# Linear number of significant charge distributions and quadratic number of integrals

## 1. Premises and conventions

In Hartree–Fock theory with $N$ real basis functions $\chi_1,\dots,\chi_N$, the electron repulsion enters through the integrals

$$(ij|kl)=\iint\frac{\Omega_{ij}(\mathbf r)\,\Omega_{kl}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad \Omega_{ij}=\chi_i\chi_j .$$

The product $\Omega_{ij}$ is called a charge distribution, or a pair. We use atomic units: lengths in bohr, Gaussian exponents in bohr$^{-2}$ and repulsion integrals in hartree. At each **Predict**, write down an answer before reading on.

Three premises fix the powers of $N$.

- **P1, basis.** Each function is a normalised s-type Gaussian, $\chi_i=(2a_i/\pi)^{3/4}\exp(-a_i|\mathbf r-\mathbf A_i|^2)$, with centre $\mathbf A_i$ and an exponent between fixed positive limits $a_{\min}$ and $a_{\max}$.
- **P2, packing.** Distinct centres are at least $d_0$ apart, and each carries at most $n_0$ functions. The system grows by adding centres, with $d_0$ and $n_0$ fixed.
- **P3, thresholds.** Pairs are tested against a pure number $\tau$ with $0<\tau<1$, and integrals against an energy $\varepsilon$ with $0<\varepsilon<2\sqrt{a_{\min}/\pi}$. Neither threshold depends on $N$.

Two further premises, named wherever they are used, fix the coefficients.

- **P4, common exponent.** All functions have the same exponent $a$.
- **P5, uniform continuum.** Sums over functions are replaced by integrals over a uniform number density $\rho$ of centres. The centres fill a segment, disc or ball of diameter $L$ and dimension $d=1$, $2$ or $3$, while the functions themselves remain three-dimensional.

> **Predict.** Swapping $i$ with $j$, swapping $k$ with $l$, or swapping the two pairs leaves $(ij|kl)$ unchanged. How many distinct integrals remain?

A distinct pair is an unordered choice of two functions with repetition allowed, so there are $M=N(N+1)/2$ of them. A distinct integral is an unordered choice of two pairs, again with repetition allowed. The unscreened count is therefore

$$N_{\rm all}=\frac{M(M+1)}{2}=\frac{N(N+1)(N^2+N+2)}{8},\tag{1}$$

with leading term $N^4/8$. All counts below refer to distinct pairs and distinct integrals. Under P5, coinciding indices have zero weight in the integrals over centres, so we divide the number of ordered pairs by 2 and the number of ordered quartets by 8.

## 2. The product of two Gaussians

Take exponents $a$ and $b$ on centres $\mathbf A$ and $\mathbf B$, a distance $R$ apart.

> **Predict.** The product of the two functions is the exponential of a quadratic in $\mathbf r$. Where is it centred, and does a larger $R$ change its width or its height?

Expand the sum of the two exponents:

$$a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2=(a+b)r^2-2\,\mathbf r\cdot(a\mathbf A+b\mathbf B)+aA^2+bB^2 .$$

Define $p=a+b$ and $\mathbf P=(a\mathbf A+b\mathbf B)/p$. The terms containing $\mathbf r$ equal $p|\mathbf r-\mathbf P|^2-pP^2$, and the constant left over is

$$aA^2+bB^2-pP^2=\frac{(a+b)(aA^2+bB^2)-|a\mathbf A+b\mathbf B|^2}{a+b}=\frac{ab}{a+b}\,|\mathbf A-\mathbf B|^2 .$$

Exponentiating gives the Gaussian product theorem:

$$e^{-a|\mathbf r-\mathbf A|^2}e^{-b|\mathbf r-\mathbf B|^2}=K\,e^{-p|\mathbf r-\mathbf P|^2},\qquad K=e^{-\mu R^2},\qquad \mu=\frac{ab}{a+b}.\tag{2}$$

The product is centred between $\mathbf A$ and $\mathbf B$. Its width is set by $p$ and is independent of $R$, while its height carries the prefactor $K$.

Now introduce the Gaussian of unit charge, $g_p(\mathbf r)=(p/\pi)^{3/2}e^{-pr^2}$. Including the normalisation constants of P1, we obtain

$$\Omega_{ij}(\mathbf r)=S_{ij}\,g_p(\mathbf r-\mathbf P),\qquad S_{ij}=\left(\frac{2\sqrt{ab}}{a+b}\right)^{3/2}K_{ij}.\tag{3}$$

The overlap $S_{ij}$ is thus the total charge of the distribution. Since a geometric mean does not exceed the arithmetic mean, $S_{ij}\le K_{ij}$, with equality for $a=b$.

## 3. A cutoff radius

Call a pair **significant** if $K_{ij}>\tau$. By Eq. (3), a pair that fails this test carries a charge of at most $\tau$.

> **Predict.** Turn the test into a condition on $R$. By what factor does the limiting distance grow when $\tau$ is replaced by $\tau^2$, and which exponents give the longest range?

Taking logarithms of $e^{-\mu R^2}>\tau$ gives the equivalent condition

$$R<R_c,\qquad R_c=\sqrt{\frac{\ln(1/\tau)}{\mu}}.\tag{4}$$

Replacing $\tau$ by $\tau^2$ doubles the logarithm and multiplies $R_c$ by $\sqrt2$. The derivative $\partial\mu/\partial a=b^2/(a+b)^2$ is positive, and by symmetry so is $\partial\mu/\partial b$. Hence $\mu\ge a_{\min}/2$, and every cutoff radius is at most

$$R_{\max}=\sqrt{\frac{2\ln(1/\tau)}{a_{\min}}}.$$

The smallest exponent, which belongs to the outermost function, sets the range. By P1 and P3, $R_{\max}$ does not depend on $N$.

## 4. Counting the significant pairs

> **Predict.** Stand on one centre while the system grows around it. Can the number of your significant partners grow without limit?

All partners lie within $R_{\max}$ of the chosen centre. Draw a ball of radius $d_0/2$ around every centre in that range. By P2 these balls do not overlap, and they all fit inside a ball of radius $R_{\max}+d_0/2$. Comparing volumes shows that a function has at most

$$z=n_0\left(1+\frac{2R_{\max}}{d_0}\right)^3$$

significant partners, itself included.

There are consequently at most $zN$ significant ordered pairs. The $N$ diagonal pairs have $K_{ii}=1>\tau$ and are all significant. Each diagonal pair occurs once in the ordered list and each other pair twice, so the distinct count $N_{\rm pair}$ is half the sum of the ordered count and $N$. It follows that

$$N\le N_{\rm pair}\le\frac{z+1}{2}\,N.\tag{5}$$

Both bounds are linear in $N$, for any arrangement of centres allowed by P2.

> **Predict.** Add P4 and P5. What is the coefficient of $N$ in three dimensions? Check whether you have counted each pair once or twice.

Under P4 all pairs share $\mu=a/2$ and a single radius $R_c$. Write $V_n=\pi^{n/2}/\Gamma(n/2+1)$ for the volume of the unit ball in $n$ dimensions, so that $V_1=2$, $V_2=\pi$, $V_3=4\pi/3$ and $V_6=\pi^3/6$. A function lying deeper than $R_c$ inside the region has $\rho V_dR_c^d$ partners. Multiplying by $N$ and dividing by 2 gives

$$N_{\rm pair}\simeq\tfrac12V_d\,\rho R_c^d\,N=\begin{cases}\rho R_c\,N,&d=1,\\ \dfrac{2\pi}{3}\,\rho R_c^3\,N,&d=3.\end{cases}\tag{6}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 as $L/R_c\to\infty$. To prove this limit, note that for $L>2R_c$ a fraction $(1-2R_c/L)^d$ of the functions lies deeper than $R_c$. These have the full number of partners, and the others have fewer. The continuum count therefore lies between $(1-2R_c/L)^d$ and 1 times the right side of Eq. (6).

## 5. The repulsion between two distributions

By Eq. (3), each integral is the product of two charges and the repulsion $J$ of two unit Gaussians. Let these have exponents $p$ and $q$, and let their centres be separated by the vector $\mathbf D$ of length $D$.

> **Predict.** The charges fall as Gaussians in the separation within each pair. Does $J$ also fall as a Gaussian in the distance $D$ between the pairs?

Define the Fourier transform by $\tilde f(\boldsymbol\kappa)=\int f(\mathbf r)\,e^{-i\boldsymbol\kappa\cdot\mathbf r}\,d^3r$. The transform of $1/r$ is $4\pi/\kappa^2$. By the convolution and Parseval theorems, the repulsion between two real, smooth, rapidly decaying distributions $f$ and $g$ is

$$\langle f,g\rangle=\frac{1}{(2\pi)^3}\int\frac{4\pi}{\kappa^2}\,\tilde f(\boldsymbol\kappa)^*\,\tilde g(\boldsymbol\kappa)\,d^3\kappa.\tag{7}$$

The transform of $g_p(\mathbf r-\mathbf P)$ is $e^{-\kappa^2/(4p)}e^{-i\boldsymbol\kappa\cdot\mathbf P}$. The two Gaussian factors in Eq. (7) combine into $e^{-\kappa^2/(4\omega)}$ with $\omega=pq/(p+q)$. The two phases combine into $e^{i\boldsymbol\kappa\cdot\mathbf D}$, whose average over directions is $\sin(\kappa D)/(\kappa D)$. With the radial volume element $4\pi\kappa^2d\kappa$, this leaves

$$J_\omega(D)=\frac2\pi\int_0^\infty e^{-\kappa^2/(4\omega)}\,\frac{\sin\kappa D}{\kappa D}\,d\kappa .$$

Multiplying by $D$ and differentiating produces a Gaussian cosine integral:

$$\frac{d}{dD}\bigl[D\,J_\omega(D)\bigr]=\frac2\pi\int_0^\infty e^{-\kappa^2/(4\omega)}\cos(\kappa D)\,d\kappa=2\sqrt{\frac\omega\pi}\,e^{-\omega D^2}.$$

The product $DJ_\omega$ vanishes at $D=0$, so integration from there gives

$$J_\omega(D)=\frac{\operatorname{erf}(\sqrt\omega\,D)}{D}=2\sqrt{\frac\omega\pi}\int_0^1e^{-\omega D^2y^2}dy,\qquad (ij|kl)=S_{ij}S_{kl}\,J_\omega(D).\tag{8}$$

The integral over $y$ shows that $J_\omega$ decreases steadily from $J_\omega(0)=2\sqrt{\omega/\pi}$. Because the error function tends to 1, the decay at large distance is $1/D$. The Gaussian decay acts within each pair, and the coupling between pairs is Coulombic.

## 6. The Schwarz test

> **Predict.** Set $f=g$ in Eq. (7). What sign does the result have, and which inequality follows?

For $f=g$ the integrand is $4\pi|\tilde f|^2/\kappa^2$, so $\langle f,f\rangle$ is positive for every nonzero $f$. The form is also symmetric and bilinear, which makes it an inner product. The Cauchy–Schwarz inequality then gives

$$|(ij|kl)|\le Q_{ij}Q_{kl},\qquad Q_{ij}=\sqrt{(ij|ij)}.\tag{9}$$

Call an integral **Schwarz-significant** if $Q_{ij}Q_{kl}>\varepsilon$, and let $N_{\rm int}$ be the number of such integrals. By Eq. (9), an integral that fails the test has a magnitude of at most $\varepsilon$.

To evaluate $Q_{ij}$, put $q=p$ and $D=0$ in Eq. (8). Then $\omega=p/2$ and $(ij|ij)=S_{ij}^2\sqrt{2p/\pi}$. Using $S_{ij}\le K_{ij}$ and $p\le2a_{\max}$, we find

$$Q_{ij}=\left(\frac{2p}{\pi}\right)^{1/4}S_{ij}\le\sqrt{J_0}\,K_{ij},\qquad J_0=2\sqrt{\frac{a_{\max}}{\pi}}.\tag{10}$$

Under P4 this inequality becomes an equality, with $a_{\max}=a$. From here on we link the two thresholds by choosing

$$\tau=\varepsilon/J_0,$$

which is less than 1 by P3.

> **Predict.** Can a Schwarz-significant integral contain a pair that is not significant? Which integrals pass the test however far apart their two pairs are?

By Eq. (10), a Schwarz-significant integral has $J_0K_{ij}K_{kl}>\varepsilon$, that is, $K_{ij}K_{kl}>\tau$. Neither factor exceeds 1, so each must exceed $\tau$. Both pairs are therefore significant, and $N_{\rm int}$ is at most the number of unordered choices of two significant pairs.

For a lower bound, take the integrals $(ii|kk)$. A diagonal pair has $S_{ii}=1$ and $p=2a_i$, so $Q_{ii}Q_{kk}\ge2\sqrt{a_{\min}/\pi}>\varepsilon$ by P3. All $N(N+1)/2$ of these integrals pass, wherever their centres lie. Together the two arguments give

$$\frac{N(N+1)}{2}\le N_{\rm int}\le\frac{N_{\rm pair}(N_{\rm pair}+1)}{2}.\tag{11}$$

By Eq. (5), the upper bound is at most a quadratic polynomial in $N$. The number of Schwarz-significant integrals is thus enclosed between two quadratics and grows as $N^2$.

## 7. The coefficient of the quadratic law

> **Predict.** Does every combination of two significant pairs pass the Schwarz test? Under P4, find the shape of the allowed region in the plane of the two pair separations.

Let $R_1$ be the separation within pair $ij$ and $R_2$ that within pair $kl$. Under P4, Eq. (10) gives $Q_{ij}Q_{kl}=J_0\exp[-a(R_1^2+R_2^2)/2]$. The test is then equivalent to

$$R_1^2+R_2^2<R_c^2,\qquad R_c^2=\frac2a\ln\frac{J_0}{\varepsilon}.\tag{12}$$

The allowed region is a quarter disc inside the square $R_1,R_2<R_c$. Two pairs that both have separations between $R_c/\sqrt2$ and $R_c$ are each significant, yet their integral fails the test.

Now add P5 and build an ordered quartet. The functions $i$ and $k$ can be chosen in $N^2$ ways. The displacements $\mathbf A_j-\mathbf A_i$ and $\mathbf A_l-\mathbf A_k$ together form a vector with $2d$ components, distributed with density $\rho^2$. Equation (12) confines this vector to a $2d$-dimensional ball of radius $R_c$. Dividing the ordered count by 8 gives

$$N_{\rm int}\simeq\tfrac18V_{2d}\,\rho^2R_c^{2d}\,N^2=\begin{cases}\dfrac{\pi}{8}\,\rho^2R_c^2\,N^2,&d=1,\\ \dfrac{\pi^3}{48}\,\rho^2R_c^6\,N^2,&d=3.\end{cases}\tag{13}$$

The whole ball is available whenever both $i$ and $k$ lie deeper than $R_c$. For $L>2R_c$ the continuum count therefore lies between $(1-2R_c/L)^{2d}$ and 1 times the right side, which proves the limit.

Dividing Eq. (13) by $N_{\rm pair}^2/2$ from Eq. (6) gives $V_{2d}/V_d^2$, the limiting fraction of combinations of significant pairs that pass. On a line it is $\pi/4$, or 0.785, and in three dimensions it is $3\pi/32$, or 0.295.

## 8. From the fourth power to the second

Define the effective exponent as the local slope on a double logarithmic plot, taken at fixed $\rho$ and $R_c$:

$$\nu=\frac{d\ln N_{\rm int}}{d\ln N}.$$

> **Predict.** Under P4 and P5, up to what diameter does the test remove nothing? Has $\nu$ already reached 2 when $L=R_c$?

No separation exceeds $L$, so $R_1^2+R_2^2\le2L^2$. For $L<R_c/\sqrt2$ every quartet satisfies Eq. (12). In any dimension the continuum count is then $N^4/8$, and $\nu=4$.

To follow the change, take $d=1$, where $N=\rho L$. For a pair of separation $s$, the left member can lie anywhere in a length $L-s$, and the two members can be labelled in two orders. There are thus $2\rho^2(L-s)\,ds$ ordered pairs with separations between $s$ and $s+ds$. Multiply two such factors, divide by 8, and measure lengths in units of $R_c$, with $u=R_1/R_c$, $v=R_2/R_c$ and $x=L/R_c$:

$$N_{\rm int}=\tfrac12(\rho R_c)^4F(x),\qquad F(x)=\iint_{\substack{0\le u,v\le x\\ u^2+v^2<1}}(x-u)(x-v)\,du\,dv.\tag{14}$$

Since $N$ is proportional to $x$, the exponent is $\nu=xF'(x)/F(x)$.

Two rescalings bound $\nu$ at every size. First, $F/x^2$ is the integral of $(1-u/x)(1-v/x)$, and neither this non-negative integrand nor its domain shrinks as $x$ grows. Hence $F/x^2$ does not decrease, and $\nu\ge2$. Second, substituting $u=xu'$ and $v=xv'$ turns $F/x^4$ into the integral of $(1-u')(1-v')$ over the part of the unit square with $u'^2+v'^2<1/x^2$. This domain cannot grow with $x$, so $F/x^4$ does not increase, and $\nu\le4$.

> **Predict.** Evaluate $F$ when the square lies inside the quarter disc, and when the quarter disc lies inside the square. Which powers of $x$ appear in each case?

For $x\le1/\sqrt2$ the domain is the whole square. The integral factorises into $F=(x^2/2)^2=x^4/4$, and Eq. (14) returns $N^4/8$.

For $x\ge1$ the domain is the whole quarter disc, and the integrand is $x^2-x(u+v)+uv$. In polar coordinates $u=r\cos\phi$, $v=r\sin\phi$, the area is $\pi/4$ and the remaining integrals are

$$\iint u\,du\,dv=\iint v\,du\,dv=\int_0^1r^2dr\int_0^{\pi/2}\cos\phi\,d\phi=\frac13,$$

$$\iint uv\,du\,dv=\int_0^1r^3dr\int_0^{\pi/2}\cos\phi\sin\phi\,d\phi=\frac18 .$$

Collecting the terms gives

$$F(x)=\frac\pi4x^2-\frac23x+\frac18,\qquad x\ge1.\tag{15}$$

With $N=\rho R_cx$, the leading term reproduces Eq. (13) for $d=1$. From Eq. (15) we get $xF'-2F=\tfrac23x-\tfrac14$, and dividing by $F$ yields

$$\nu(x)=2+\frac{16x-6}{6\pi x^2-16x+3},\qquad x\ge1.\tag{16}$$

Its derivative is

$$\nu'(x)=-\frac{24\,(4\pi x^2-3\pi x+2)}{(6\pi x^2-16x+3)^2},$$

which is negative for $x\ge1$ because $4\pi x^2>3\pi x$ there. At $L=R_c$ the exponent is still 3.71. It passes 3 at $x$ = 1.34, and at large $x$ it approaches 2 according to

$$\nu-2\simeq\frac{8}{3\pi}\,\frac{R_c}{L}.$$

The radius $R_c$ therefore marks the scale on which the fall takes place, and the remaining excess over 2 decays as the inverse of the length.

## 9. The bound and the integrals themselves

> **Predict.** The product $Q_{ij}Q_{kl}$ contains no dependence on $D$. Could a sharper test, one that still keeps every integral larger than $\varepsilon$, avoid the quadratic count?

Under P4, two diagonal pairs have $p=q=2a$ and $\omega=a$, so Eq. (8) gives $(ii|kk)=J_a(D)$. This function falls steadily from $J_0>\varepsilon$ towards zero. It equals $\varepsilon$ at a single distance $D_*$, which satisfies

$$D_*=\frac{\operatorname{erf}(\sqrt a\,D_*)}{\varepsilon}.\tag{17}$$

In a system of diameter below $D_*$, all $N(N+1)/2$ integrals $(ii|kk)$ exceed $\varepsilon$, and any such test must keep them. As $\varepsilon\to0$, the distance $D_*$ grows as $1/\varepsilon$, whereas $R_c$ grows as the square root of a logarithm. For diameters between these two lengths, the quadratic lower bound is a property of the integrals themselves.

## 10. Numerical illustration: an all-trans alkane chain

Model an all-trans alkane with $N$ carbon atoms as a planar zigzag. The model basis consists of one s Gaussian on each carbon, with the outer exponent $a$ = 0.17 bohr$^{-2}$, and has no functions on hydrogen. Assume a carbon–carbon distance $\ell$ = 1.5 Å and a bond angle $\theta$ = 110°, and choose the threshold $\varepsilon$ = 1 × 10⁻¹⁰ hartree. The numbers below belong to this model, which satisfies P1 to P4.

Equation (10) gives $J_0$ = 0.465 hartree, so $\tau$ = 2.15 × 10⁻¹⁰. With $\mu=a/2$, Eq. (4) gives $R_c$ = 16.2 bohr, or 8.56 Å.

Each bond advances the chain by $h=\ell\sin(\theta/2)$ = 1.23 Å along its axis. Successive atoms alternate between two parallel lines that are $w=\ell\cos(\theta/2)$ = 0.860 Å apart. Two carbons $m$ bonds apart therefore have the squared separation

$$R_m^2=m^2h^2+w^2\sin^2(m\pi/2).$$

This increases with $m$, because $R_{m+1}^2-R_m^2\ge(2m+1)h^2-w^2$ and $h>w$.

> **Predict.** How many bonds does the longest significant pair span, and how many significant pairs does each further carbon add to a long chain?

The largest $m$ with $R_m<R_c$ is $m_c$ = 6. Its separation is 7.37 Å, and the next one is 8.64 Å. A chain contains $N-m$ distinct pairs that span $m$ bonds, so for $N>m_c$

$$N_{\rm pair}=\sum_{m=0}^{m_c}(N-m)=(m_c+1)N-\tfrac12m_c(m_c+1).$$

Each further carbon adds 7 pairs. The chain extends in one dimension, so its continuum counterpart is Eq. (6) with $d=1$ and $\rho=1/h$, which gives a slope of 6.97.

> **Predict.** Use Eq. (12) to write $N_{\rm int}$ as a sum over the spans $m$ and $m'$ of the two pairs. Which terms need care when you halve the ordered count?

Let $\Theta_{mm'}$ be 1 if $R_m^2+R_{m'}^2<R_c^2$ and 0 otherwise. An integral made of two different pairs occurs twice in the ordered count, and an integral of a pair with itself occurs once. Adding the latter a second time before halving gives

$$N_{\rm int}=\frac12\sum_{m,m'=0}^{N-1}(N-m)(N-m')\,\Theta_{mm'}+\frac12\sum_{m=0}^{N-1}(N-m)\,\Theta_{mm}.\tag{18}$$

For $N>m_c$ the set of terms with $\Theta_{mm'}=1$ no longer depends on $N$. Expanding the products and using $\Theta_{mm'}=\Theta_{m'm}$ then gives $N_{\rm int}=c_2N^2-c_1N+c_0$, with

$$c_2=\tfrac12\sum_{m,m'}\Theta_{mm'},\qquad c_1=\sum_{m,m'}m\,\Theta_{mm'}-\tfrac12\sum_m\Theta_{mm},$$

$$c_0=\tfrac12\sum_{m,m'}mm'\,\Theta_{mm'}-\tfrac12\sum_m m\,\Theta_{mm}.$$

The sums give $c_2$ = 21.5, $c_1$ = 112.5 and $c_0$ = 131.0. Replacing the discrete sites by the continuum of P5 changes the leading coefficient to 19.1, according to Eq. (13).

The table gives the counts and the doubling exponent $\bar\nu=\log_2[N_{\rm int}(N)/N_{\rm int}(N/2)]$. Its last column is the continuum value $\log_2[F(x)/F(x/2)]$ at $x=Nh/R_c$. The shortest chain has $x<1/\sqrt2$, where $F=x^4/4$, and the others have $x>1$, where Eq. (15) applies.

| $N$ | $N_{\rm pair}$ | $N_{\rm all}$ | $N_{\rm int}$ | $\bar\nu$, chain | $\bar\nu$, continuum |
|---|---|---|---|---|---|
| 4 | 10 | 55 | 55 | – | – |
| 8 | 35 | 666 | 607 | 3.46 | 3.86 |
| 16 | 91 | 9316 | 3835 | 2.66 | 2.79 |
| 32 | 203 | 139656 | 18547 | 2.27 | 2.32 |
| 64 | 427 | 2.16 × 10⁶ | 80995 | 2.13 | 2.14 |
| 128 | 875 | 3.41 × 10⁷ | 337987 | 2.06 | 2.07 |

The shortest chain keeps all its integrals. Over the first doubling even the unscreened count has an exponent below 4, namely 3.60, because of the lower powers of $N$ in Eq. (1). The chain exponent then falls with every doubling in the table. In the continuum, Eq. (16) places $\nu=3$ at $N$ = 9.4 and $\nu=2+\tfrac1{10}$ at $N$ = 62.

Equation (17) gives $D_*$ = 52.9 cm, which exceeds the length of every chain in the table, so all their integrals $(ii|kk)$ are themselves larger than $\varepsilon$. For the chain of 128 carbons, the Schwarz test keeps 0.992 percent of the distinct integrals. The last doubling multiplies the number of significant charge distributions by 2.05 and the number of Schwarz-significant integrals by 4.17, against the long-chain limits of 2 and 4.

How does the Schwarz-significant count part from the unscreened one as the chain grows? The double logarithmic plot shows the counts of the model chain for $N>m_c$, at fixed $a$ = 0.17 bohr$^{-2}$ and $\varepsilon$ = 1 × 10⁻¹⁰ hartree, together with the two bounds of Eq. (11). The count $N_{\rm int}$ starts close to $N_{\rm all}$ and bends over to slope 2, running just below its upper bound, while the slope of $N_{\rm all}$ tends to 4 and that of $N_{\rm pair}$ to 1.

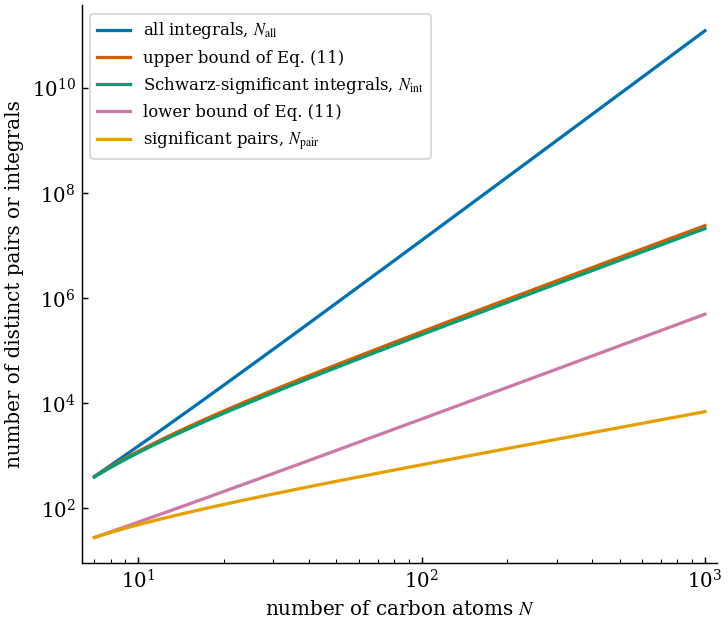

